# How to read a screening plot: charge gathered and energy left over

Put a fixed charge $+e$ into a solid and the electrons shift towards it. Screening plots show this in two ways: how much charge has gathered within a distance $r$, and how strongly an electron at $r$ still feels the result. Here both are calculated for silicon, modelled as a uniform gas of its valence electrons with a known dielectric constant, $\varepsilon = 11.7$, and for an imagined metal of the same electron density.

Many people expect a semiconductor to screen poorly because its electrons gather only feebly around the charge. Test that on the left panel first.

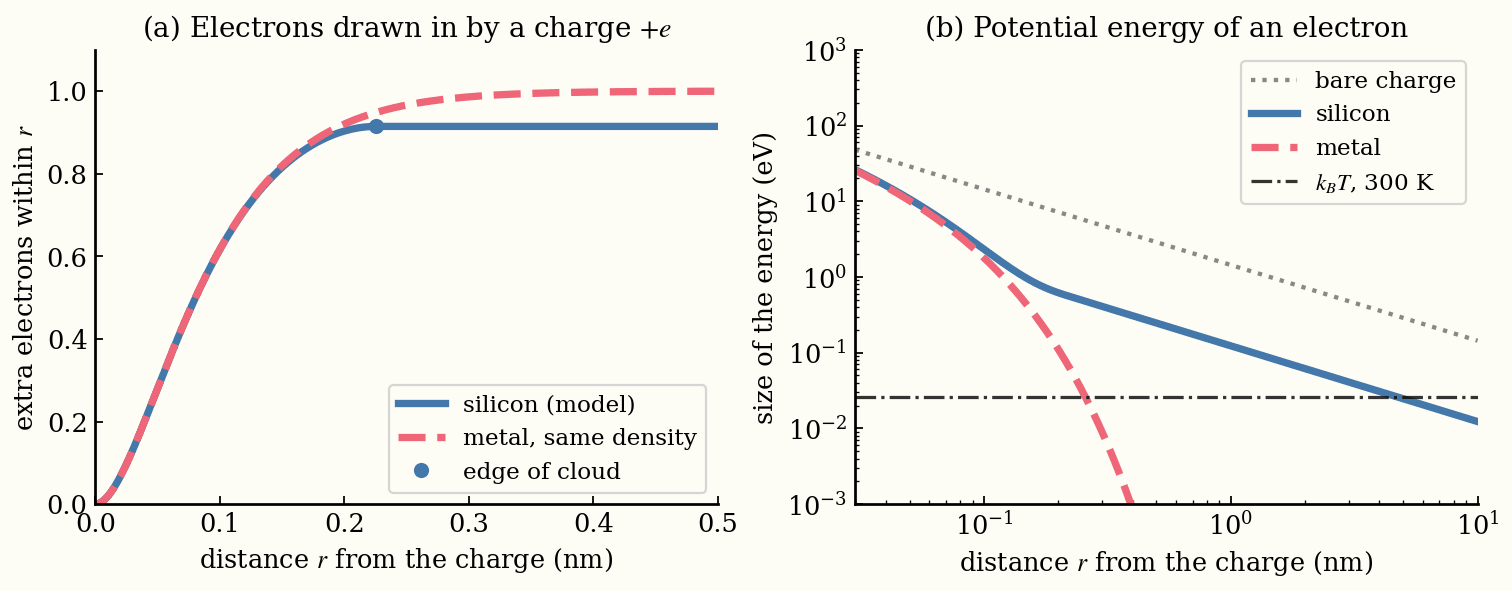

## Step 1: Read the plateau as a remainder

In panel (a), follow each curve to the right until it is flat. The dashed metal curve reaches one electron, which cancels the charge completely. Now read the height of the blue plateau and subtract it from 1. Silicon's electrons leave less than a tenth of the charge uncancelled, so their response is anything but feeble.

This remainder is the number to carry forward. By Gauss's law, it sets the field outside the cloud, and it equals $1/\varepsilon$. The model takes $\varepsilon$ as an input, so the plateau's height is not a prediction; the cloud's radius is.

## Step 2: Look for parallel lines

Panel (b) shows the size of the energy, which is itself negative because the electron is attracted. Both axes are logarithmic, so a $1/r$ law is a straight line, and multiplying it by a constant shifts it vertically without tilting it.

Beyond about 0.3 nm, the blue line runs parallel to the dotted one. Silicon has made the Coulomb law weaker but has not changed its form. The metal curve keeps steepening, as an exponential cut-off must.

Check the link between the panels at $r = 1$ nm. The dotted line is at about 1.4 eV. Multiply by your remainder from step 1, and you should land on the blue line.

## Step 3: Compare reach

Use the horizontal line, the thermal energy at 300 K, as a common threshold. The metal curve falls through it near 0.26 nm. Find the blue crossing and take the ratio of the two distances: it is well over ten.

So the expectation has the right outcome but the wrong cause. Silicon gathers nearly as much charge as the metal, within a similar distance. What gives its potential the long reach is the small part left over, because nothing farther out cancels it. In doped silicon, mobile carriers eventually do, but typically much farther away: the screening length is about 41 nm for $10^{16}$ carriers per cm³.

## Step 4: Separate force from energy

At $r = 0.1$ nm, the curves in panel (a) lie on top of each other, yet those in panel (b) have visibly parted. Both are right. The enclosed charge fixes the *force* at $r$. The *energy* adds up the force all the way from $r$ to infinity, so it also records what happens farther out.

The numbers show this neatly. At 0.1 nm, the energies are 2.33 eV in silicon and 1.79 eV in the metal, a difference of 0.54 eV. At 0.03 nm, they are 26.21 and 25.67 eV: again 0.54 eV. The curves seem to merge towards the left only because a logarithmic axis shows ratios, and a fixed offset matters less and less beside a growing energy.

## What to trust

The remainder $1/\varepsilon$ is the secure part. The close match of the two clouds near the charge is partly built in, since both use the same electron-gas response, and that response is assumed proportional to the charge, which fails close to it. The sharp edge marked by the dot also belongs to the model; reasonable changes to the model move it between about 0.17 and 0.29 nm.

## Using this on another plot

Suppose one material has $\varepsilon = 10$ and another $\varepsilon = 20$. Their plateaus would stand at 0.90 and 0.95, a small step on a linear axis. Their far energies would differ by a factor of two. When you compare materials in a plot like panel (a), measure the gap *above* the plateau, not the height below it.